# Abrikosov's identities and the magnetisation near $H_{c2}$

## Premises and claim

**Lecturer:** We want the magnetisation of a superconductor just below its upper critical field. Our premise is the Ginzburg–Landau free energy of an isotropic superconductor close to $T_c$, with coherence length $\xi$, penetration depth $\lambda$ and $\kappa=\lambda/\xi$, without pinning or thermal fluctuations. The sample is a long cylinder parallel to the applied field $H\hat{\mathbf z}$, so there is no demagnetising field. Nothing depends on $z$, the normal state is nonmagnetic, and we count the bulk energy without surface terms. In SI units, with pair charge $-2e$ and flux quantum $\Phi_0=\pi\hbar/e$,

$$\mu_0H_{c2}=\frac{\Phi_0}{2\pi\xi^2},\qquad H_{c2}=\sqrt2\,\kappa H_c ,$$

where $H_c$ is the thermodynamic critical field.

**Student:** The powers of $\kappa$ in the answer will depend on how you scale things. What are the units?

**Lecturer:** The order parameter $\psi$ is divided by its value in the uniform, field-free superconductor at the same temperature, and $\rho=|\psi|^2$. Lengths are in units of $\xi$, the vector potential in units of $\Phi_0/2\pi\xi$, and energy densities in units of $\mu_0H_c^2$. With $b$ the local induction, put

$$u=\frac{b}{\mu_0H_{c2}}=\partial_xA_y-\partial_yA_x,\qquad h=\frac{H}{H_{c2}},\qquad \boldsymbol\Pi=-i\nabla+\mathbf A .$$

The Gibbs energy density, measured from the normal state in the same applied field, is

$$G=\left\langle|\boldsymbol\Pi\psi|^2-\rho+\tfrac12\rho^2+\kappa^2(u-h)^2\right\rangle . \tag{1}$$

We take $\rho$, $u$ and the current to be periodic, with one vortex in each cell, and the brackets denote a cell average. The shape of the cell is prescribed and its area is free. Flux quantisation makes that area $2\pi/\bar u$, where $\bar u=\langle u\rangle$. The magnetisation is $M=\langle b\rangle/\mu_0-H=H_{c2}(\bar u-h)$. Two abbreviations will recur:

$$\delta=1-h,\qquad \gamma=1-\frac1{2\kappa^2}.$$

**Student:** And what do you claim?

**Lecturer:** For $\kappa>1/\sqrt2$, and to leading order in $\delta>0$ at fixed $\kappa$,

$$b=\mu_0H-\frac{\mu_0H_{c2}}{2\kappa^2}\,|\psi|^2, \tag{2}$$

$$\langle|\psi|^2\rangle=\frac{\delta}{\gamma\beta_A}=\frac{2\kappa^2\,(1-H/H_{c2})}{(2\kappa^2-1)\,\beta_A}, \tag{3}$$

$$M=-\frac{H_{c2}-H}{(2\kappa^2-1)\,\beta_A},\qquad \beta_A=\frac{\langle|\psi|^4\rangle}{\langle|\psi|^2\rangle^2}. \tag{4}$$

Equations (2) and (3) express Abrikosov's first and second identities. In $\beta_A$ the order parameter is taken in the lowest Landau level.

**Student:** That looks circular. You give $\psi$ in terms of $\beta_A$, and $\beta_A$ in terms of $\psi$.

**Lecturer:** The amplitude cancels from $\beta_A$, and the cell fixes the shape of the function. To see this, define $D=\Pi_x-i\Pi_y$. Since $[\Pi_x,\Pi_y]=-iu$, for any field $u(x,y)$ we have

$$\boldsymbol\Pi^2=D^\dagger D+u . \tag{5}$$

Split the potential as $\mathbf A=\mathbf A_0+\mathbf a$, with $\mathbf A_0=(0,\bar ux)$. By a choice of gauge and origin, $\mathbf a$ is periodic, has zero mean and zero divergence, and has curl $u-\bar u$. Operators built from $\mathbf A_0$ carry a subscript 0.

Then $[D_0,D_0^\dagger]=2\bar u$, which is the algebra of a harmonic oscillator. So $D_0^\dagger D_0$ has eigenvalues $0,2\bar u,4\bar u,\dots$, and $\boldsymbol\Pi_0^2$ has the Landau levels $\bar u,3\bar u,5\bar u,\dots$. Each level holds one state per flux quantum. On our cell the lowest level is therefore a single function $\varphi$, with

$$D_0\varphi=0,\qquad \langle|\varphi|^2\rangle=1,\qquad \beta_A=\langle|\varphi|^4\rangle . \tag{6}$$

A change of $\bar u$ dilates this function together with the cell, so $\beta_A$ depends on the shape of the cell and not on the field.

## First route: solving the field equations

**Lecturer:** Stationarity of (1) with respect to $\psi^*$ and $\mathbf A$ gives the two Ginzburg–Landau equations,

$$\boldsymbol\Pi^2\psi-\psi+\rho\psi=0, \tag{7}$$

$$\kappa^2(\partial_yu,\,-\partial_xu)=-\mathbf J,\qquad \mathbf J=\operatorname{Re}(\psi^*\boldsymbol\Pi\psi). \tag{8}$$

Equation (8) is Ampère's law, and its minus sign comes from the negative pair charge. The linearised form of (7) requires a Landau level to equal 1. The largest field at which this happens is $\bar u=1$, which is $H_{c2}$.

Now expand in a small amplitude $\epsilon$. Write $\psi=\psi_0+\psi_1+\dots$, where $\psi_0$ is a multiple of $\varphi$ of order $\epsilon$, and $\psi_1$ is orthogonal to $\varphi$ and of order $\epsilon^3$. The quantities $\mathbf a$, $1-\bar u$ and $\delta$ are of order $\epsilon^2$.

**Student:** Why build the Landau level on the unknown $\bar u$? You could expand about $H_{c2}$ itself.

**Lecturer:** The perturbing potential would then contain $(\bar u-1)x$, which grows without bound across the lattice. With $\bar u$ as the reference field the perturbation $\mathbf a$ is periodic, and integrations by parts over a cell leave no boundary terms.

Start with the current. For any $\psi$,

$$\operatorname{Im}(\psi^*\boldsymbol\Pi\psi)=-\tfrac12\nabla\rho .$$

In the lowest level, (6) says that $\Pi_{0x}\psi_0=i\,\Pi_{0y}\psi_0$. Multiply this by $\psi_0^*$. The real part gives $J_x=\tfrac12\partial_y\rho$ and the imaginary part gives $J_y=-\tfrac12\partial_x\rho$, so at order $\epsilon^2$

$$\mathbf J=\tfrac12(\partial_y\rho,\,-\partial_x\rho). \tag{9}$$

The current flows along the contours of $\rho$. Inserting (9) in (8) shows that both derivatives of $u+\rho/2\kappa^2$ vanish, and hence

$$u=C-\frac{\rho}{2\kappa^2} \tag{10}$$

with a constant $C$.

**Student:** Now you will call $C$ the applied field. But $h$ appears in neither (7) nor (8), and our cell has no surface at which to match the field.

**Lecturer:** The applied field enters through the one variable we have not yet varied, the area of the cell. Dilate a solution by a factor $s$, replacing $\psi(\mathbf r)$ by $\psi(\mathbf r/s)$ and $\mathbf A(\mathbf r)$ by $s^{-1}\mathbf A(\mathbf r/s)$. The flux per cell is unchanged, the field is multiplied by $s^{-2}$, and

$$G(s)=\frac{\langle|\boldsymbol\Pi\psi|^2\rangle}{s^2}-\langle\rho\rangle+\tfrac12\langle\rho^2\rangle+\kappa^2\left(\frac{\langle u^2\rangle}{s^4}-\frac{2h\bar u}{s^2}+h^2\right).$$

Equilibrium requires $dG/ds=0$ at $s=1$, which is the virial relation

$$2\kappa^2h\bar u=\langle|\boldsymbol\Pi\psi|^2\rangle+2\kappa^2\langle u^2\rangle . \tag{11}$$

In our expansion $\langle|\boldsymbol\Pi\psi|^2\rangle=\bar u\langle\rho\rangle+O(\epsilon^4)$. Also $\langle u^2\rangle=\bar u^2+O(\epsilon^4)$, because $u-\bar u$ is of order $\epsilon^2$. Dividing (11) by $2\kappa^2\bar u$ gives

$$h=\bar u+\frac{\langle\rho\rangle}{2\kappa^2}+O(\epsilon^4).$$

The average of (10) gives the same expression for $C$. Thus $C=h$ at this order, and (10), multiplied by $\mu_0H_{c2}$, is the first identity (2).

**Student:** The amplitude of $\psi_0$ is still free, and a linear equation cannot fix it.

**Lecturer:** The next order fixes it. Use $\boldsymbol\Pi=\boldsymbol\Pi_0+\mathbf a$ in (7) and collect the terms of order $\epsilon^3$:

$$(\boldsymbol\Pi_0^2-\bar u)\,\psi_1=(1-\bar u)\psi_0-(\mathbf a\cdot\boldsymbol\Pi_0+\boldsymbol\Pi_0\cdot\mathbf a)\psi_0-|\psi_0|^2\psi_0 .$$

The operator on the left is Hermitian, and its null space is spanned by $\varphi$. By the Fredholm alternative, $\psi_1$ exists if and only if the right side is orthogonal to $\psi_0$. Writing $\rho$ for its leading term $|\psi_0|^2$, that condition is

$$(1-\bar u)\langle\rho\rangle-2\langle\mathbf a\cdot\mathbf J\rangle-\langle\rho^2\rangle=0 . \tag{12}$$

**Student:** So you need $\mathbf a$ after all, and that means solving a Poisson equation on the lattice.

**Lecturer:** Its curl is enough. Insert (9) and integrate by parts:

$$2\langle\mathbf a\cdot\mathbf J\rangle=\langle a_x\partial_y\rho-a_y\partial_x\rho\rangle=\langle\rho\,(\partial_xa_y-\partial_ya_x)\rangle=\langle(u-\bar u)\rho\rangle .$$

The mean field $\bar u$ then cancels from (12), leaving $\langle(1-u)\rho\rangle=\langle\rho^2\rangle$. The first identity gives $1-u=\delta+\rho/2\kappa^2$, so

$$\delta\,\langle\rho\rangle=\gamma\,\langle\rho^2\rangle . \tag{13}$$

This is the second identity. With $\langle\rho^2\rangle=\beta_A\langle\rho\rangle^2$, its nonzero solution is (3). Averaging the first identity then gives

$$M=-\frac{H_{c2}\langle\rho\rangle}{2\kappa^2}=-\frac{H_{c2}\,\delta}{2\kappa^2\gamma\beta_A},$$

which is (4), since $2\kappa^2\gamma=2\kappa^2-1$.

**Student:** You have found a stationary state. Does it lie below the normal state?

**Lecturer:** Multiply (7) by $\psi^*$ and average, to get $\langle|\boldsymbol\Pi\psi|^2\rangle=\langle\rho\rangle-\langle\rho^2\rangle$. Then (1) becomes, at leading order,

$$G=-\tfrac12\langle\rho^2\rangle+\kappa^2\langle(u-h)^2\rangle=-\frac\gamma2\langle\rho^2\rangle=-\frac{\delta^2}{2\gamma\beta_A}. \tag{14}$$

This is negative for $\gamma>0$, that is, for $\kappa>1/\sqrt2$.

## Second route: bounding the energy

**Student:** You put the orders in $\epsilon$ in by hand. Can you reach the result without that ansatz?

**Lecturer:** Yes, and without (7), (8) or the virial relation. Take $\gamma>0$ and $\delta>0$, and return to (1). By (5), every periodic configuration obeys

$$\langle|\boldsymbol\Pi\psi|^2\rangle=\langle|D\psi|^2\rangle+\langle u\rho\rangle .$$

The terms that contain $u$ explicitly can be completed to a square:

$$u\rho+\kappa^2(u-h)^2=\kappa^2w^2+h\rho-\frac{\rho^2}{4\kappa^2},\qquad w=u-h+\frac{\rho}{2\kappa^2}.$$

Hence

$$G=\langle|D\psi|^2\rangle+\kappa^2\langle w^2\rangle-\delta\langle\rho\rangle+\frac\gamma2\langle\rho^2\rangle . \tag{15}$$

For any nonzero $\psi$, in the lowest level or not, put $\bar\rho=\langle\rho\rangle$ and $\beta=\langle\rho^2\rangle/\bar\rho^2$. The variance of $\rho$ is not negative, so $\beta\ge1$. Completing a further square in $\bar\rho$ gives

$$G=\langle|D\psi|^2\rangle+\kappa^2\langle w^2\rangle+\frac{\gamma\beta}{2}\left(\bar\rho-\frac{\delta}{\gamma\beta}\right)^2-\frac{\delta^2}{2\gamma\beta}. \tag{16}$$

No approximation has been made. The first square vanishes when $D\psi=0$, the second when (2) holds, and the third when (3) holds with $\beta$ in place of $\beta_A$.

**Student:** You cannot just set them to zero one at a time. The operator $D$ contains the vector potential, so changing $u$ to remove the second square changes the first.

**Lecturer:** Then we construct one state and compute what that coupling costs. Choose

$$\bar\rho=\frac{\delta}{\gamma\beta_A},\qquad \bar u=h-\frac{\bar\rho}{2\kappa^2},\qquad \psi=\sqrt{\bar\rho}\;\varphi,\qquad u=h-\frac{\rho}{2\kappa^2},$$

with $\varphi$ taken on the cell of area $2\pi/\bar u$. The mean of this $u$ is the chosen $\bar u$, so the cell holds one flux quantum and the state is admissible. Its second and third squares vanish.

For the first square, $D_0\varphi=0$ gives $D\psi=(a_x-ia_y)\psi$. The curl of $\mathbf a$ is $-(\rho-\bar\rho)/2\kappa^2$, so $\mathbf a$ is of order $\delta$, and $\langle|D\psi|^2\rangle=\langle|\mathbf a|^2\rho\rangle$ is of order $\delta^3$. Therefore

$$G_{\rm trial}=-\frac{\delta^2}{2\gamma\beta_A}+O(\delta^3). \tag{17}$$

**Student:** That is an upper bound on the minimum. A competitor could mix in higher Landau levels, flatten $\rho$, and gain energy by making $\beta$ smaller than $\beta_A$.

**Lecturer:** Let the competitor be any state with the same cell shape and with $G\le G_{\rm trial}$. For small $\delta$ its energy is negative, so each of the three squares in (16) is at most $\delta^2/2\gamma\beta$, and hence at most $\delta^2/2\gamma$.

The third square then gives $\bar\rho\le2\delta/\gamma\beta$, so that $\langle\rho^2\rangle\le4\delta^2/\gamma^2$. In the other direction, (15) gives $G\ge-\delta\bar\rho$, and with (17) this bounds $\bar\rho$ from below by a positive constant times $\delta$. So $\bar\rho$ is of order $\delta$. The second square now shows that $u-h$ is $O(\delta)$ in root mean square, and in particular $\bar u=1+O(\delta)$.

**Student:** Those are mean squares. But $\beta$ involves the fourth power of $\psi$, and a narrow spike could change that while hardly changing a mean square.

**Lecturer:** A spike costs gradient energy. On a two-dimensional cell the Sobolev inequality states that

$$\langle|f|^4\rangle^{1/2}\le\text{const}\times\left(\langle|f|^2\rangle+\langle|\nabla f|^2\rangle\right).$$

For an order parameter we may replace $\nabla$ by $\boldsymbol\Pi_0$, because $\big|\nabla|f|\big|\le|\boldsymbol\Pi_0f|$.

Apply the inequality first to $\mathbf a$. It has zero mean, zero divergence and a curl that is $O(\delta)$ in root mean square, so $\langle|\mathbf a|^4\rangle^{1/2}=O(\delta^2)$. The Cauchy–Schwarz inequality then gives $\langle|\mathbf a|^2\rho\rangle=O(\delta^3)$. Since $D_0\psi=D\psi-(a_x-ia_y)\psi$, the bound on the first square yields $\langle|D_0\psi|^2\rangle=O(\delta^2)$.

Next write $\psi=c\varphi+\chi$, with $\chi$ orthogonal to $\varphi$. The gap above the lowest Landau level gives

$$2\bar u\,\langle|\chi|^2\rangle\le\langle|D_0\chi|^2\rangle=\langle|D_0\psi|^2\rangle=O(\delta^2).$$

By (5), $\langle|\boldsymbol\Pi_0\chi|^2\rangle$ is also $O(\delta^2)$. The Sobolev inequality now gives $\langle|\chi|^4\rangle^{1/4}=O(\delta)$, whereas $|c|$ is of order $\delta^{1/2}$. Consequently

$$\beta=\beta_A+O(\delta^{1/2}). \tag{18}$$

**Student:** So the competitor's gain in the last term of (16) is at most of order $\delta^{5/2}$.

**Lecturer:** And its three squares must add up to no more than $O(\delta^{5/2})$, or it would lie above the trial state. It follows that

$$\langle w^2\rangle^{1/2}=O(\delta^{5/4}),\qquad \bar\rho=\frac{\delta}{\gamma\beta_A}+O(\delta^{5/4}).$$

Both remainders vanish faster than $\delta$, so these are (2) and (3) at leading order. The average of $w$ gives $\bar u-h=-\bar\rho/2\kappa^2+O(\delta^{5/4})$, which is (4).

The minimum energy is also trapped at $-\delta^2/2\gamma\beta_A$ to leading order. Multiplying by $\mu_0H_c^2=\mu_0H_{c2}^2/2\kappa^2$ restores the units:

$$g_s-g_n=-\frac{\mu_0\,(H_{c2}-H)^2}{2\,(2\kappa^2-1)\,\beta_A}. \tag{19}$$

The thermodynamic relation $\mu_0M=-\partial(g_s-g_n)/\partial H$, applied to (19), returns (4) with the same sign and factor.

## The lattice factor and a model metal

**Student:** Neither route has given a value for $\beta_A$.

**Lecturer:** Since it is independent of scale, set $\bar u=1$. Up to normalisation,

$$\varphi=\sum_{n=-\infty}^{\infty}\exp\!\left[i\pi\sigma n^2+iqny-\tfrac12(x+qn)^2\right].$$

Each term is annihilated by $D_0$. The modulus has the periods $(0,2\pi/q)$ and $(q,2\pi\sigma/q)$, which span a cell of area $2\pi$. The square lattice has $\sigma=0$ and $q^2=2\pi$, and the triangular lattice has $\sigma=1/2$ and $q^2=\sqrt3\,\pi$.

In $|\varphi|^2$, pair the term $n$ with the conjugate of the term $n'$, and put $l=n-n'$ and $t=(n+n')/2$. Their product is

$$\exp\!\left[iqly-\tfrac14q^2l^2\right]\exp\!\left[2\pi i\sigma lt-(x+qt)^2\right].$$

Poisson summation over $t$ at fixed $l$ produces a Fourier series. Its wave vectors are $\mathbf K=(2\pi(p-\sigma l)/q,\;ql)$ with integer $p$, and its coefficients have modulus $(\sqrt\pi/q)\exp(-K^2/4)$. Dividing by the coefficient at $\mathbf K=0$ and using Parseval's theorem gives

$$\beta_A=\sum_{l,p}\exp\!\left[-\frac{q^2l^2}{2}-\frac{2\pi^2(p-\sigma l)^2}{q^2}\right]. \tag{20}$$

The sum is 1.1803 for the square lattice and 1.1596 for the triangular one. By (19), the triangular lattice has the lower Gibbs energy of the two.

**Student:** What sizes does that give for a metal rod just below $T_c$?

**Lecturer:** Take a model metal with $\xi=\xi_*/\sqrt{1-T/T_c}$ and a temperature-independent $\kappa$. Its assumed parameters are $T_c$ = 5 K, $\xi_*$ = 30 nm and $\kappa$ = 1.5, so the results belong to this model. At $T$ = 4.8 K and $H/H_{c2}$ = 0.95, the leading-order formulas for the triangular lattice give the following values.

| Quantity | Value |
|---|---|
| Coherence length $\xi$ | 150 nm |
| Upper critical field $\mu_0H_{c2}$ | 14.6 mT |
| Mean of $\rho$, from (3) | 0.0554 |
| Magnetisation $M$, from (4) | −143 A/m |
| Slope $dM/dH$ | 0.246 |
| Vortex spacing $(2\Phi_0/\sqrt3\langle b\rangle)^{1/2}$ | 417 nm |
| $g_s-g_n$, from (19) | −0.0524 J/m³ |

By (2), the induction equals $\mu_0H$ at the zeros of $\psi$ and is lower everywhere else, on average by 0.180 mT. The slope $1/[(2\kappa^2-1)\beta_A]$ contains no $\xi$. In this model, a change of temperature therefore shifts the line $M(H)$ along the field axis without changing its slope.

## What each route assumes

**Student:** The two routes started from the same functional. Which premises does their agreement leave untested?

**Lecturer:** They share the energy (1), the cylinder without demagnetising field or surface terms, and a periodic lattice of prescribed shape with one flux quantum per cell. They also share the operator identity (5) and the Landau spectrum, and both take $\delta\to0$ at fixed $\kappa$. The mean density $\delta/\gamma\beta_A$ has to be small, which means

$$1-\frac{H}{H_{c2}}\ll1-\frac{1}{2\kappa^2}.$$

This window closes as $\kappa$ approaches $1/\sqrt2$, so the divergence of (4) there, at fixed $H$, lies outside the premises. In the model metal the ratio of the left side to the right side is 0.064.

**Student:** What does the first route add to those?

**Lecturer:** It assumes that a branch of solutions leaves the normal state with a regular expansion in $\epsilon$, with the orders we assigned. It uses stationarity with respect to $\psi$, $\mathbf A$ and the cell area, and the last of these identifies the constant $C$ with the applied field. In return it gives the field and the current point by point.

It needs $\gamma\ne0$, but it does not need $\gamma$ to be positive, and it does not establish a minimum. For $\kappa<1/\sqrt2$, equation (13) has a solution with positive density when $\delta<0$, that is, above $H_{c2}$. By (14), that branch lies higher in Gibbs energy than the normal state.

**Student:** And the second?

**Lecturer:** It assumes that equilibrium is the lowest Gibbs energy among states of the given cell shape. It needs $\gamma>0$ from the outset, since otherwise the third square in (16) would not be a positive term. It assumes no expansion: the order of $\bar\rho$ and the dominance of the lowest Landau level follow from the energy bound, the Landau gap and the Sobolev inequality. It gives the field law (2) in root mean square, which suffices for $M$.

It also settles the other side of the transition. For $\gamma>0$ and $H\ge H_{c2}$, no term in (15) is negative, so the normal state is the minimum and $M=0$. Together with (4), this shows that for $\kappa>1/\sqrt2$ the magnetisation is continuous at $H_{c2}$, while its slope falls there from $1/[(2\kappa^2-1)\beta_A]$ to zero.

The magnetisation $M$ is plotted against $H/H_{c2}$, from the leading-order result (4) for the triangular lattice below $H_{c2}$ and with $M=0$ above it. The lines are for the model metal, with $\kappa$ = 1.5, and for $\kappa=2$ and $\kappa=3$, all at the same $\mu_0H_{c2}$ = 14.6 mT. Each line reaches zero at $H_{c2}$ with a kink and no jump, and the larger $\kappa$ is, the weaker the diamagnetism and the smaller the change of slope.

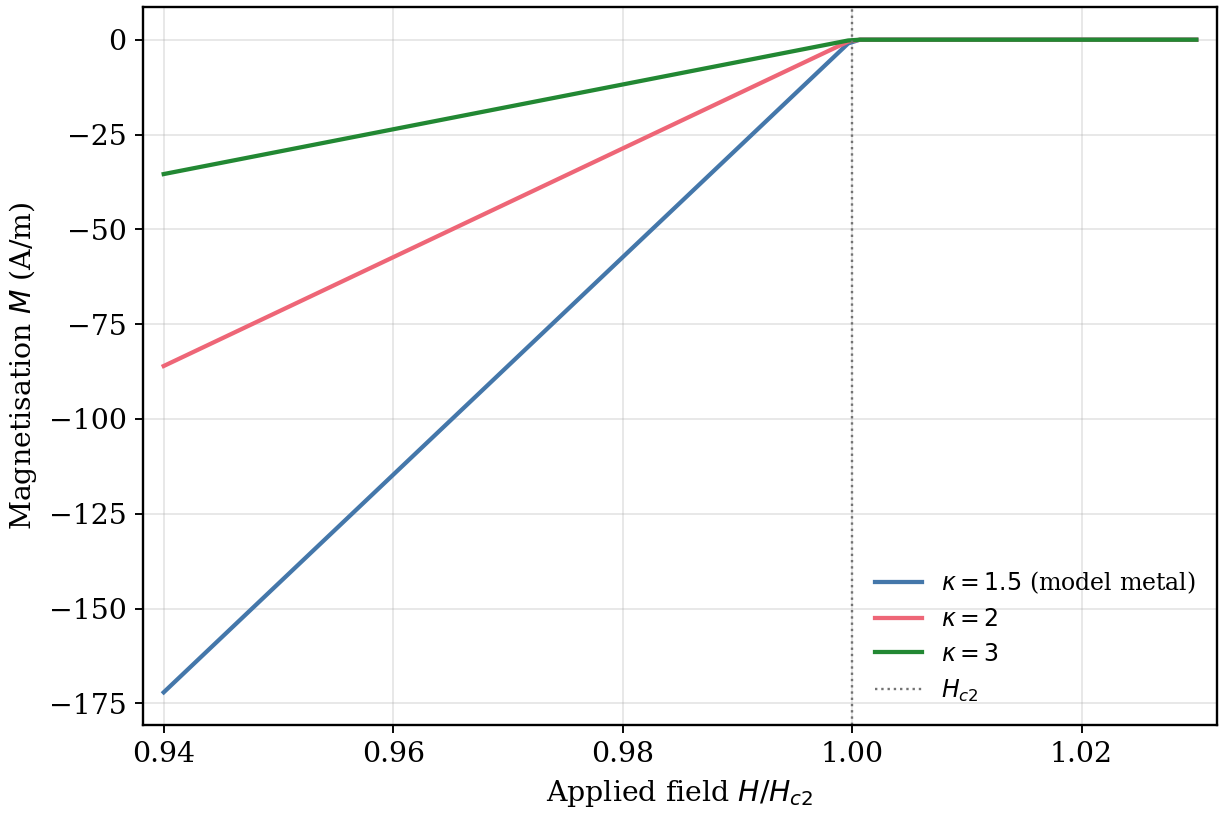

